MOBILITY LIMIT FROM CHARGED THREADING DISLOCATIONS

Charged lines that cross a two-dimensional carrier gas at right angles scatter its carriers through their screened Coulomb field. Take uncorrelated lines of areal density N_d, each with λ elementary charges per unit length, and a thin gas of density n and degeneracy g. In the limit of strong screening the mobility is

μ₀ = g e n/(2πħ N_d λ²).

These notes derive this law together with its corrections for finite screening strength and finite well width.

1. Premises and conventions

SI units are used, e > 0 is the elementary charge, and ε = ε₀ε_r. The gas lies in the plane z = 0 and has area A, with periodic boundary conditions. The vectors r, k and q lie in the plane. Fourier transforms are

u(q) = ∫ d²r u(r) exp(−iq·r),  u(r) = ∫ d²q/(2π)² u(q) exp(iq·r).

P1. Band. The carriers are holes of charge +e in one isotropic parabolic subband, with hole energy E = ħ²k²/(2m), at zero temperature. The degeneracy is g = g_s g_v (spin times valley). A potential acts as a scalar: it conserves spin and valley, and its matrix elements carry no band overlap factor.

P2. Thin gas. The gas has zero thickness. Section 9 relaxes this premise.

P3. Lines. Each dislocation is a straight line normal to the plane, running from z = −L to z = L, with L → ∞ taken in the transport rate. It carries a continuous, uniform charge eλ per unit length. It acts through this charge alone, and there are no other scatterers.

P4. Positions. The N = N_d A lines cross the plane at independent, uniformly distributed points R_j. A compensating charge, uniform in the plane, cancels the q = 0 component of their potential. The density n is given.

P5. Dielectric. One permittivity ε fills all space, and the gas is the sole conductor.

P6. Screening. The gas responds statically and linearly to the self-consistent Hartree potential (random-phase approximation).

P7. Transport. Scattering is treated in the first Born approximation, and the current follows from the Boltzmann equation to first order in the applied field.

Counting the states inside the Fermi circle gives the density, the density of states per unit area D and the Fermi energy:

n = g k_F²/(4π),  D = g m/(2πħ²),  E_F = n/D.   (1)

The Fermi velocity is v_F = ħk_F/m.

2. Bare potential of one line

Put a point charge e at r = 0 and height z′. After the in-plane transform, Poisson's equation for its electrostatic potential Φ reads

(∂²/∂z² − q²) Φ(q, z) = −(e/ε) δ(z − z′).

The solution that decays on both sides is C exp(−q|z − z′|). Its slope jumps by −2qC at z′, so C = e/(2εq). The potential energy of a hole at height z is therefore

v(q, z − z′) = [e²/(2εq)] exp(−q|z − z′|).   (2)

A line holds λ dz′ charges in the element dz′. Summing (2) along the line, for a hole at z = 0, gives

V(q) = λ [e²/(2εq)] · 2 ∫₀^L exp(−qz′) dz′
     = [λe²/(εq²)] [1 − exp(−qL)].   (3)

One factor 1/q is the Coulomb kernel. The other is the length of line, of order 1/q, that contributes at wave number q. A negatively charged line reverses the sign of V.

3. Screening

Let U(q) be the total potential energy of a hole. First-order perturbation theory gives the induced density

δn(q) = −Π(q) U(q),
Π(q) = g ∫ d²k/(2π)² [f₀(k) − f₀(k + q)]/[E(k + q) − E(k)],

where f₀ is the Fermi step function and the integral is a principal value. The substitution k → −k − q turns the second term into the first. With ψ the angle between k and q,

E(k + q) − E(k) = (ħ²/2m)(q² + 2kq cos ψ),

so that

Π(q) = [g m/(π²ħ²)] ∫₀^k_F k dk ∫₀^2π dψ/(q² + 2kq cos ψ).

The angular integral equals 2π/[q√(q² − 4k²)] for 2k < q. Its principal value is zero for 2k > q. For q ≤ 2k_F the radial integral therefore stops at k = q/2, and

∫₀^(q/2) k dk/√(q² − 4k²) = q/4.

Hence

Π(q) = [g m/(π²ħ²)] (2π/q)(q/4) = D  for q ≤ 2k_F.   (4)

Elastic scattering on the Fermi circle transfers at most 2k_F, so (4) covers every wave number needed.

By P2 the induced charge lies at z = 0, and by (2) it adds e²δn/(2εq) to the potential energy. Self-consistency requires

U = V − [e²/(2εq)] D U.

Solving for U,

U(q) = V(q)/(1 + q_TF/q),  q_TF = e²D/(2ε) = g m e²/(4πεħ²),   (5)

which defines the Thomas–Fermi wave number q_TF. Insert (3) and use e²/ε = 2q_TF/D:

U(q) = λe² [1 − exp(−qL)]/[εq(q + q_TF)]
     = [2λ/(Dq)] [1 − exp(−qL)]/(1 + q/q_TF).   (6)

4. Scattering by many lines

Screening is linear, so the screened potentials of the lines add. The matrix element between normalised plane waves k and k′ = k + q is

M = [U(q)/A] Σ_j exp(−iq·R_j).

The squared modulus of the sum is Σ_j Σ_l exp[−iq·(R_j − R_l)]. The N terms with j = l each give 1. By P4 each term with j ≠ l averages to a product of two independent averages, and both vanish for q ≠ 0. Thus

⟨|M|²⟩ = N |U|²/A² = N_d |U|²/A.

Fermi's golden rule gives the transition rate

W(k, k′) = (2π/ħ)(N_d/A) |U(q)|² δ(E − E′).   (7)

The rate is symmetric in k and k′ and does not depend on the sign of the line charge. For a scattering angle θ on the Fermi circle,

q = 2k_F sin(θ/2),  1 − cos θ = q²/(2k_F²).   (8)

5. Transport time and mobility

Apply a uniform in-plane field F and write the distribution as f₀ + δf. To first order in F the stationary Boltzmann equation is

e F·v f₀′(E) = −Σ_k′ W(k, k′) [δf(k) − δf(k′)],

where v = ħk/m and f₀′ = df₀/dE. Try

δf = −e τ F·v f₀′(E).

The scattering is elastic, so τ and f₀′ are the same at k and k′. Split v′ into v cos θ and a part normal to v. The normal part is odd in θ while W is even, so it drops out of the sum. The trial function then solves the equation if

1/τ = Σ_k′ W(k, k′)(1 − cos θ).

Spin and valley are conserved, so the sum over final states carries no factor g:

Σ_k′ → [A/(2π)²] (m/ħ²) ∫ dE′ ∫ dθ.

The energy integral removes the delta function in (7) and leaves

1/τ = [N_d m/(2πħ³)] ∫₀^2π |U(q)|² (1 − cos θ) dθ.   (9)

The current density is j = g e ∫ d²k/(2π)² v δf. At zero temperature −f₀′ = δ(E − E_F), and the angular average of v(F·v) is v_F² F/2. By (1), D v_F²/2 = D E_F/m = n/m. Therefore

j = e²τ D (v_F²/2) F = (n e²τ/m) F,  μ = eτ/m,   (10)

with τ taken at the Fermi energy.

6. The angular integral

Combine (6) and (8). The factor q² in 1 − cos θ cancels the factor 1/q² in |U|²:

|U|²(1 − cos θ) = [2λ²/(D²k_F²)] [1 − exp(−qL)]²/(1 + q/q_TF)².

Define the screening parameter

a = 2k_F/q_TF.

Put θ = 2φ, so that q/q_TF = a sin φ. The integrand is symmetric about θ = π, so the integral over θ is 4 times the integral over φ from 0 to π/2. Equation (9) becomes

1/τ = [2 N_d m λ²/(ħ³D²k_F²)] J_L,   (11)

J_L = (2/π) ∫₀^(π/2) [1 − exp(−2k_F L sin φ)]² dφ/(1 + a sin φ)².

For long lines J_L tends to

J(a) = (2/π) ∫₀^(π/2) dφ/(1 + a sin φ)².   (12)

To bound the difference, use three inequalities: 1 − [1 − exp(−x)]² ≤ 2 exp(−x), then 1 + a sin φ ≥ 1, then sin φ ≥ 2φ/π. They give

0 ≤ J − J_L ≤ (4/π) ∫₀^∞ exp(−4k_F Lφ/π) dφ = 1/(k_F L).   (13)

The limit L → ∞ of P3 thus exists, and it is taken from here on.

From (1),

D²k_F² = [g²m²/(4π²ħ⁴)] (4πn/g) = g m² n/(πħ⁴).

Substitution in (11) and then in (10) gives

1/τ = 2πħ N_d λ² J(a)/(g m n),

μ = g e n/[2πħ N_d λ² J(a)].   (14)

7. Strong screening

For q_TF ≫ 2k_F the parameter a tends to zero. The integrand of (12) tends to 1, so J → 1 and

μ → μ₀ = g e n/(2πħ N_d λ²).   (15)

This is the stated law. The mobility is linear in n and contains neither m nor ε.

The origin of these cancellations shows in real space. In this limit (6) reduces to U(q) = 2λ/(Dq). By (2) at z = z′, 1/q is the transform of 1/(2πr). Extended to all q, the limiting form therefore corresponds to

U(r) = λ/(πDr),  δn(r) = −D U(r) = −λ/(πr).   (16)

The same δn follows from the method of images. A charge e at height z induces on a grounded plane the number density −|z|/[2π(r² + z²)^(3/2)]. Multiplying by λ and integrating over all z gives −λ/(πr). The strongly screening gas thus carries the induced charge of a grounded conductor, which is independent of ε and m.

Holding that charge takes a potential energy −δn/D, proportional to 1/m. The rate (9) then scales as m · (1/m²) = 1/m, and the mass cancels in μ = eτ/m. The density enters through |U|² ∝ 1/k_F² ∝ 1/n at fixed angle, which makes τ proportional to n.

Three consequences follow.

(a) The conductivity is σ = n e μ₀ = g [e²/(2πħ)] n²/(N_d λ²), quadratic in n.

(b) The lines enter through the product N_d λ², so the mobility does not determine N_d and λ separately. If λ varies from line to line, independently of position, the cross terms of Section 4 still vanish and λ² is replaced by its mean over the lines.

(c) A line that extends to one side of the plane and ends there has half the potential (3). With the other premises unchanged, the rate falls by a factor 4 and the mobility is 4μ₀.

8. Finite screening strength

To evaluate (12), define for b > |a|

K(b) = ∫₀^(π/2) dφ/(b + a sin φ).

With t = tan(φ/2) and s = √(b² − a²),

K = ∫₀¹ 2 dt/(bt² + 2at + b) = (2/s) [arctan((b + a)/s) − arctan(a/s)].

Write a = b cos γ, so that s = b sin γ. The two arctangents are π/2 − γ/2 and π/2 − γ. Their difference is γ/2, and

K = arccos(a/b)/√(b² − a²).

Differentiation under the integral sign shows that J = −(2/π) ∂K/∂b at b = 1. Hence

J(a) = (2/π) [arccos(a)/(1 − a²)^(3/2) − a/(1 − a²)]  for |a| < 1.   (17)

The integral is analytic in a for a > −1. Continuing (17) through a = 1 gives J(1) = 4/(3π) and

J(a) = (2/π) [a/(a² − 1) − arccosh(a)/(a² − 1)^(3/2)]  for a > 1.   (18)

For small a, expand the integrand of (12). The means of sin φ and sin²φ over the interval are 2/π and 1/2, so

J = 1 − 4a/π + 3a²/2 + O(a³),  μ = μ₀ [1 + 4a/π + O(a²)].

There are also bounds for every a ≥ 0. The integrand of (12) is at most 1, so J ≤ 1. The function 1/(1 + x)² is convex, so Jensen's inequality gives J ≥ 1/(1 + 2a/π)². Together,

μ₀ ≤ μ ≤ μ₀ (1 + 2a/π)².   (19)

For the thin gas, (15) is therefore a lower bound on the mobility.

Since a ∝ √n, the local density exponent of the mobility is

β = d ln μ/d ln n = 1 − a J′(a)/[2J(a)].   (20)

It tends to 1 as a → 0. For a ≫ 1, (18) gives J ≈ 2/(πa), so that μ ≈ μ₀ π k_F/q_TF and β tends to 3/2.

The plot below shows the ratio μ/μ₀ = 1/J(a) of the thin gas, from (17) and (18), which depends on a alone. It follows the upper bound (19) at small a and crosses over, for a of order 1, to the weak-screening limit πa/2. At a = 0.380, the value for the model well of Section 11, the thin-gas mobility is already 1.50 times μ₀.

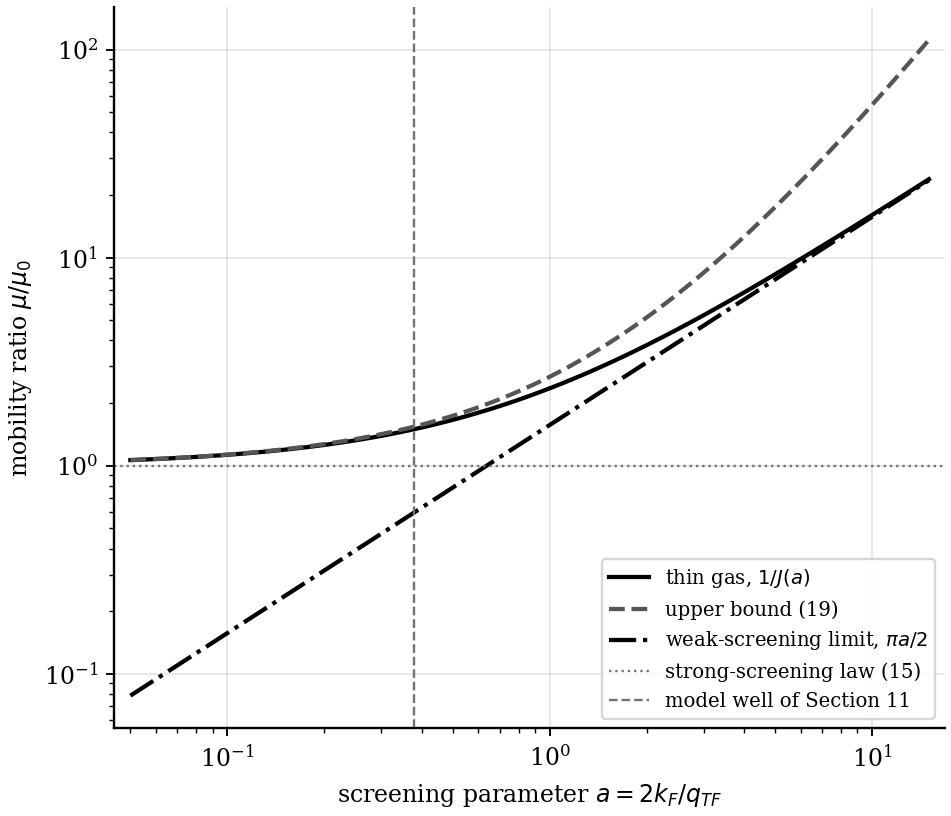

9. Finite well width

Replace P2 by a fixed, normalised probability density ρ(z) for the subband. The bare potential of an infinite line does not depend on z, so averaging it over ρ leaves it unchanged. The potential of the induced charge must be averaged over both source and test positions. By (2) it acquires the factor

G(q) = ∫∫ ρ(z) ρ(z′) exp(−q|z − z′|) dz dz′.

In (5), q_TF is then replaced by q_TF G(q). Repeating Section 6 gives the mobility μ_w = μ₀/J_w, with

J_w = (2/π) ∫₀^(π/2) dφ/[G(2k_F sin φ) + a sin φ]².   (21)

Let d be the mean of |z − z′| under the weight ρ(z)ρ(z′). From 1 − x ≤ exp(−x) ≤ 1 for x ≥ 0 it follows that 1 − qd ≤ G ≤ 1. For 2k_F d < 1 the bracket in (21) is positive and lies between 1 + a′ sin φ and 1 + a sin φ, where a′ = a − 2k_F d. Therefore

μ₀/J(a′) ≤ μ_w ≤ μ₀/J(a).   (22)

Finite width weakens the screening and lowers the mobility below that of the thin gas. Both bounds tend to μ₀ when a and 2k_F d tend to zero.

For a well of width w with infinite walls, ρ = (2/w) sin²(πz/w) on 0 < z < w. The scaled separation u = |z − z′|/w has, on 0 ≤ u ≤ 1, the probability density

p(u) = 8 ∫₀^(1−u) sin²(πx) sin²(π(x + u)) dx
     = (1 − u)(2 + cos 2πu) + [3/(2π)] sin 2πu.

In terms of p,

G(q) = ∫₀¹ p(u) exp(−qwu) du,
d = w ∫₀¹ u p(u) du = w [1/3 − 5/(4π²)].   (23)

10. Range of validity

Equation (15) rests on P1–P7 and on a ≪ 1. By (13) and (22), its lines count as long when k_F L ≫ 1, and its gas counts as thin when 2k_F d ≪ 1.

The Born approximation of P7 requires, for the 1/r potential (16), a small Sommerfeld parameter:

η = r U(r)/(ħv_F) = λ/(πDħv_F) = 2λ/(g k_F) ≪ 1.   (24)

For a single line, (16) gives |δn|/n = 2η at r = 1/k_F.

The Boltzmann equation requires k_F ℓ ≫ 1, where ℓ = v_F τ is the mean free path. By (1) and (14),

k_F ℓ = 2n²/(N_d λ² J).   (25)

In terms of the density, η = √(n₁/n), a = √(n/n₂) and k_F ℓ = (n/n₃)²/J, with

n₁ = λ²/(πg),  n₂ = g q_TF²/(16π),  n₃ = λ√(N_d/2).

Since J → 1 for small a, the three conditions η ≪ 1, a ≪ 1 and k_F ℓ ≫ 1 together confine the linear law to max(n₁, n₃) ≪ n ≪ n₂.

The continuity of the line charge in P3 is a separate premise. Suppose instead that point charges are placed along the line as a Poisson process of mean density λ. By Campbell's theorem the sum of exp(−q|z′|) over the charges has mean 2λ/q and variance λ/q. The mean of |V|² is then larger than that of the continuous line by the factor 1 + q/(4λ). At q = 2k_F this factor is 1 + 1/(gη). In the limit a → 0 the integrand of (12) is uniform in φ, so the rate is multiplied by the mean of the factor over φ, which is 1 + 2/(πgη). For g = 2 and η ≪ 1 this mean is large, so (15) does not carry over to such a chain of point charges.

11. Numerical illustration: a Ge/SiGe hole well on silicon

Model the well by P1 and P3–P7, with a hole density n = 2 × 10¹⁰ cm⁻². The assumed parameters are:

- in-plane mass m = 0.08 times the free-electron mass;
- degeneracy g = 2 (two spin states, one valley);
- dislocation density N_d = 10⁸ cm⁻²;
- continuous line charge with λ = 0.004 nm⁻¹;
- well width w = 15 nm, with infinite walls, where the width is included.

The permittivity is the compiled static value for Ge, ε_r = 16.2 (Ioffe Institute, 300 K). It is assumed to hold for the whole stack and at zero temperature. The results below are those of this model.

Equations (1) and (5) give

k_F = 0.0354 nm⁻¹,  E_F = 0.598 meV,
q_TF = 0.187 nm⁻¹,  a = 0.380.

The Sommerfeld parameter is η = 0.113. The density lies between n₁ = 2.55 × 10⁸ cm⁻² and n₂ = 1.39 × 10¹¹ cm⁻².

The strong-screening law (15) gives

μ₀ = 6.04 × 10⁷ cm²/(V s).

For the thin gas at the actual value of a, (17) gives J = 0.667, and (14) gives

μ = 9.06 × 10⁷ cm²/(V s).

The ratio μ/μ₀ = 1.50 lies below the upper bound 1.54 from (19). The density exponent (20) is β = 1.17. The transport time is τ = 4.12 ns, and (25) gives k_F ℓ = 7490, so the Boltzmann condition is met.

With the well width included, (23) gives d = 3.10 nm, so that 2k_F d = 0.220 and a′ = 0.160. By (22), μ_w/μ₀ lies between 1.21 and 1.50. Numerical integration of (21) gives J_w = 0.807. The dislocation-limited mobility of the model well is therefore

μ_w = 7.49 × 10⁷ cm²/(V s),

which is 1.24 times the strong-screening value μ₀.